Threshold for dissociative electron attachment: a two-curve model of a bromophenol

1. The general energy balance

We consider a neutral acid generator RX that captures an electron in an exposed resist and breaks up:

e⁻ + RX → R + X⁻.

Here RX is a model bromophenol, R is the radical C₆H₄OH and X⁻ is bromide. The threshold E_th is the greatest lower bound of the electron kinetic energies E at which the reaction occurs. Energies refer to the centre-of-mass frame, and RX starts in its ground state.

The zero of energy is R and X far apart, at rest and in their ground states, with the electron at rest in vacuum. RX then lies at −D₀, where D₀ is the R–X dissociation energy counted from the vibrational ground level. The pair R + X⁻ lies at −EA, where EA is the electron affinity of X, positive for a bound anion.

If the products carry kinetic and internal energy W ≥ 0, conservation of energy gives E − D₀ = −EA + W. Since E cannot be negative either,

E ≥ max(0, Δ), with Δ = D₀ − EA.   (1)

This is a necessary condition. The model below reacts at every energy above this bound, so the bound is its threshold.

2. One coordinate, two curves

Treat R and X as structureless, nonrotating particles of reduced mass μ. The bond extension x runs over the whole real line. The neutral state N has a Morse potential of depth Dₑ and range parameter a. For the anion state A we keep the repulsive term of that potential and lower it by EA:

V_N(x) = Dₑ[exp(−2ax) − 2 exp(−ax)],
V_A(x) = Dₑ exp(−2ax) − EA.

Attachment is treated to first order in a coupling that is independent of x and nonzero for E > 0. By Fermi's golden rule, the rate is a positive electronic factor times the Franck–Condon density F(E), the squared overlap of the nuclear states per unit energy.

Define

ε = ħ²a²/(2μ), λ = √(Dₑ/ε), z = λ exp(−ax).

Because d/dx = −az d/dz, the nuclear Hamiltonians become

H_N = ε[−(z d/dz)² + z² − 2λz],
H_A = ε[−(z d/dz)² + z²] − EA.

We normalise wave functions with the measure dz/z, which corresponds to a dx.

3. Closed-form solution

Acting on zˢ exp(−z), the operator (z d/dz)² gives the factor s² − (2s + 1)z + z². This function is therefore an eigenfunction of H_N when s = λ − 1/2. For λ > 1/2 it is normalisable and has no node, so it is the ground state:

ψ₀ = 2ˢ zˢ exp(−z)/√Γ(2s), D₀ = εs².   (2)

The anion potential exceeds −EA at every x and tends to −EA at large x. It has no bound level, and all its states dissociate. The modified Bessel function K of order iκ obeys (z d/dz)²K = (z² − κ²)K and vanishes inside the repulsive wall. The anion states, normalised to δ(κ − κ′), are

χ_κ = (1/π)√(2κ sinh πκ) K_iκ(z), κ > 0,

with energy εκ² − EA. The term εκ² is the kinetic energy of the separated fragments. Equating the initial energy E − D₀ to the final energy gives

E = Δ + εκ².   (3)

The overlap follows from the integral

∫₀^∞ zˢ⁻¹ exp(−z) K_iκ(z) dz = √π 2⁻ˢ |Γ(s + iκ)|²/Γ(s + 1/2).

The squared overlap of ψ₀ and χ_κ is thus

w(κ) = 2κ sinh(πκ) |Γ(s + iκ)|⁴/[π Γ(2s) Γ(s + 1/2)²],

and its integral over κ > 0 is 1. Changing the variable from κ to E with (3) gives

F(E) = w(κ)/(2εκ) for E > Δ, and F(E) = 0 for E ≤ Δ.   (4)

The gamma function has no zeros, so F is positive at every E > Δ. At small κ, w is proportional to κ², and F rises from zero as √(E − Δ). Together with E ≥ 0, this gives

E_th = max(0, D₀ − EA).   (5)

To locate the bulk of F, note that (H_A + D₀)ψ₀ = (V_A − V_N)ψ₀ = (2ελz − EA)ψ₀. In the state ψ₀, z has mean s and variance s/2. The mean and standard deviation of F are therefore

Ē = 2ελs − EA, σ = ελ√(2s).

The mean lies above Δ by εs(s + 1).

4. The film as one polarisation mode

Represent the film by one oscillator of quantum ħΩ and lowering operator b, initially in its ground state. In electronic state j = N or A it adds

h_j = ħΩ b†b − g_j(b + b†).

The couplings g_j are real and independent of x, and the attachment coupling does not act on the oscillator. Completing the square gives the levels nħΩ − P_j, with n = 0, 1, 2, … and polarisation energy P_j = g_j²/(ħΩ). The net polarisation energy is

P = P_A − P_N,

which is positive when the products couple more strongly than RX. The two oscillators are displaced copies of each other. The squared overlap of the initial ground state with final level n is the Poisson weight

p_n = exp(−S) Sⁿ/n!, S = (g_A − g_N)²/(ħΩ)².

The incoming electron also needs an energy reference in the film. We give it the energy V₀ + E, where V₀ is the bottom of its band relative to the vacuum level and E ≥ 0 is its kinetic energy. V₀ includes the whole interaction of this electron with the film. The balance is now

V₀ + E − D₀ − P_N = εκ² − EA + nħΩ − P_A.

Bond and oscillator are separable, so their weights multiply:

F_film(E) = Σ_n p_n F(E + P + V₀ − nħΩ).

The n = 0 term opens first, and its weight exp(−S) is positive. Hence

E_th(film) = max(0, Δ − P − V₀).   (6)

5. Numbers

The fragment masses are 93 amu and 79 amu, giving μ = 42.7 amu. We assume Dₑ = 3.7 eV, a = 2 Å⁻¹ and EA = 3.4 eV. All results below belong to this model.

Then ε = 0.196 meV, λ = 137.5 and D₀ = 3.673 eV. The gas-phase threshold is 0.273 eV. Using Dₑ in place of D₀ would raise it by the zero-point energy, 26.9 meV. The Franck–Condon density has mean Ē = 3.97 eV and standard deviation σ = 0.445 eV, so the threshold lies 8.3 standard deviations below the mean.

For the film we assume ħΩ = 0.5 eV and P_N = 0.1 eV. We assume either P_A = 0.3 eV or P_A = 1.1 eV, with positive couplings. The n = 0 weights are then 0.898 and 0.342. For the band bottom we assume either V₀ = 0 or V₀ = −0.5 eV. The table gives energies in eV.

Case    P       V₀       Δ − P − V₀    E_th
gas     0       0        0.273         0.273
1       0.20    0        0.073         0.073
2       1.00    0        -0.727        0
3       0.20    -0.50    0.573         0.573
4       1.00    -0.50    -0.227        0

In case 1 the threshold falls by the full P. In cases 2 and 4 it stops at zero, and as E → 0 the surplus −(Δ − P − V₀) is shared as εκ² + nħΩ. In case 2 it lies between ħΩ and 2ħΩ, so the terms n = 0 and n = 1 are open. In case 4 it is less than ħΩ and goes entirely into fragment motion. In case 3 the film stabilises the incoming electron by more than P, so the kinetic threshold rises above its gas-phase value.

Equation (6) is plotted against P at fixed Δ = 0.273 eV, for V₀ = 0 and V₀ = −0.5 eV, with the four cases as points (cases 2 and 4 coincide). Each threshold falls with slope −1 until it reaches zero at P = Δ − V₀, that is at 0.273 eV and 0.773 eV respectively, and stays at zero beyond. With the lower band bottom, the threshold drops below its gas-phase value only when P exceeds −V₀ = 0.5 eV.

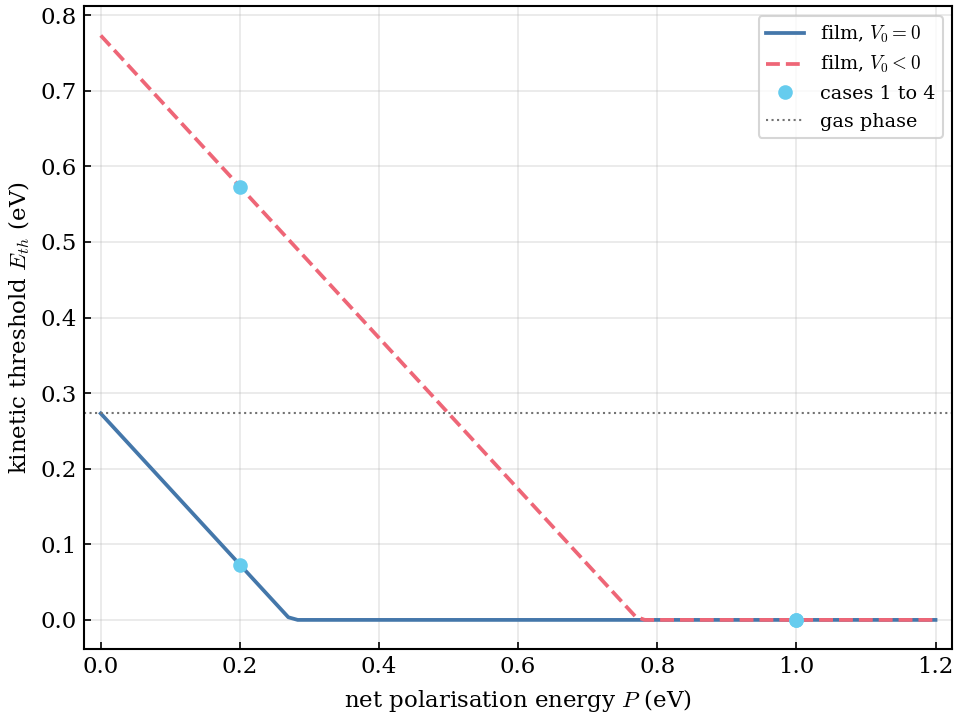

6. Comparison with the general statement

Equation (5) attains the general bound (1), with W = εκ². The parameters a and μ enter the threshold through the zero-point energy in D₀.

For a general film in its ground state, let P(RX), P(R) and P(X⁻) be the amounts by which it lowers the energies of the three species. For separated products that do not interact, the argument of section 1 gives

E ≥ max(0, Δ − P − V₀), with P = P(X⁻) + P(R) − P(RX).

Equation (6) attains this bound, with P_A = P(X⁻) + P(R), P_N = P(RX) and W = εκ² + nħΩ. At fixed P_A and P_N, the quantum ħΩ changes the weights and spacing of the terms in F_film and leaves the threshold unchanged.

When the gas and film thresholds are both positive, the film lowers the kinetic threshold by P + V₀. Counted from the vacuum level, the threshold is instead V₀ + E_th(film) = max(V₀, Δ − P). This lies below the gas-phase threshold by the net polarisation energy P, provided that P > 0, Δ ≥ 0 and Δ − P ≥ V₀. Cases 1 and 3 meet these conditions and share the vacuum-referenced threshold 0.073 eV.